# Choosing the half-width of a Chebyshev expansion

**Problem.** A tight-binding ring of 401 sites has hopping $t$ and one impurity of energy $U>0$. The Fermi function, with chemical potential zero, is to be applied to vectors by a Chebyshev series on $[-a,a]$. The band reaches $\pm2t$, and the impurity pushes one level up to $E_{\max}=\sqrt{U^2+4t^2}$.

Three choices of $a$ compete. Two come from $k=5$ Lanczos steps: the largest Ritz value $\theta$ plus its residual norm $r$, or $\theta$ plus $\beta_k$, the norm of the next Lanczos vector before normalization. The third is the largest absolute row sum, $U+2t$. Lanczos starts on a single site too far away to reach the impurity, a deliberately hard case. Which choice should be used, and where?

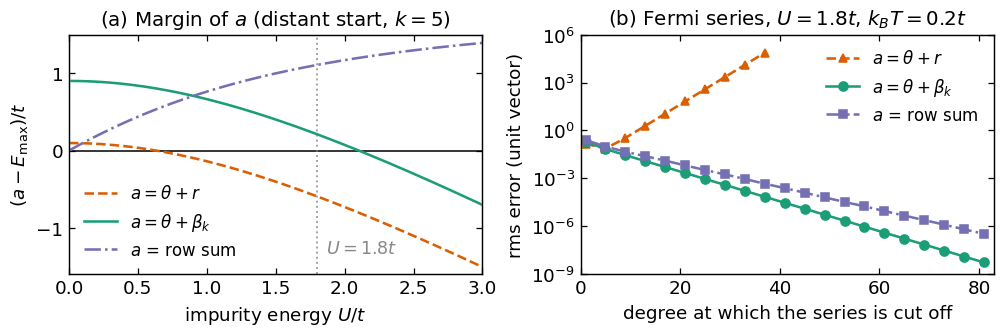

**(a) Rank the choices by impurity energy.**

Inside the interval, the error falls roughly as $e^{-n\eta}$ with degree $n$, where $\sinh\eta=\pi k_BT/a$ is set by the Fermi function's nearest poles. A smaller $a$ is therefore faster, provided that it covers the spectrum. In panel (a), the winner at each $U$ is the lowest curve that is not below zero.

Follow that rule from left to right. The lead changes four times: at the first crossing of violet and orange, where orange meets zero, where violet meets teal, and where teal meets zero. The row sum wins three separate stretches, $\theta+r$ one between weak impurities, and $\theta+\beta_k$ one that includes the dotted line.

**(b) Price the guarantee at $U=1.8t$.**

Here $E_{\max}=2.69t$. Adding the margins at the dotted line, about $0.2t$ and $1.1t$, gives $a\approx2.9t$ for $\theta+\beta_k$ and $3.8t$ for the row sum. For $\pi k_BT\ll a$, the degree needed for a fixed error is proportional to $a$, so the row sum should need

$$\frac{3.8}{2.9}\approx1.3$$

times the degree. Test this in panel (b): find where the teal and violet curves pass $10^{-6}$, and divide the two degrees.

**(c) Decide whether a missed level must ruin the series.**

For $\theta+r$, $a=2.098t$ at every $U$. On a level outside the interval, the Chebyshev polynomials grow as $e^{n\kappa}$, with $\cosh\kappa=E_{\max}/a$. The series diverges when $\kappa\ge\eta$, that is, when

$$\sqrt{E_{\max}^2-a^2}\ge\pi k_BT .$$

At $k_BT=0.2t$ the right side is $0.63t$.

- **$U=1.8t$:** the left side is $1.68t$, so the series diverges. With $\kappa=0.735$ and $\eta=0.295$, the error should grow by $e^{0.44}$ per degree, or nearly four decades in 20 degrees. The last six triangles span just that range of degrees and provide the check.
- **$U=0.8t$:** the orange margin is already negative, but the left side is only $0.49t$. The series still converges, with a rate of about $0.06$ per degree. The row sum, $a=2.8t$, gives $0.22$.

Thermal smoothing can thus rescue a slightly narrow interval, but the rescue is slow. Cooling removes it.

**(d) Choose when $E_{\max}$ is unknown.**

The ranking in (a) used the exact top level, which a production run does not have. Neither Lanczos estimate contains any information about $U$ here, which is why the orange and teal curves keep a constant vertical separation. Only the row sum is guaranteed to cover the spectrum.

Its margin rises throughout panel (a), but the cost depends on the ratio to the ideal half-width $E_{\max}$:

$$\frac{a}{E_{\max}}=\frac{U+2t}{\sqrt{U^2+4t^2}}\le\sqrt2 .$$

The maximum lies at $U=2t$. By $U=3t$ the ratio has fallen to $1.39$, although the violet curve is at its highest point in the panel.

**Answer.** For this ring, use the row sum unless separate knowledge of the impurity places it in a window where a Lanczos estimate is safe. At low temperature, the guarantee costs at most about 41% more degrees than the ideal interval.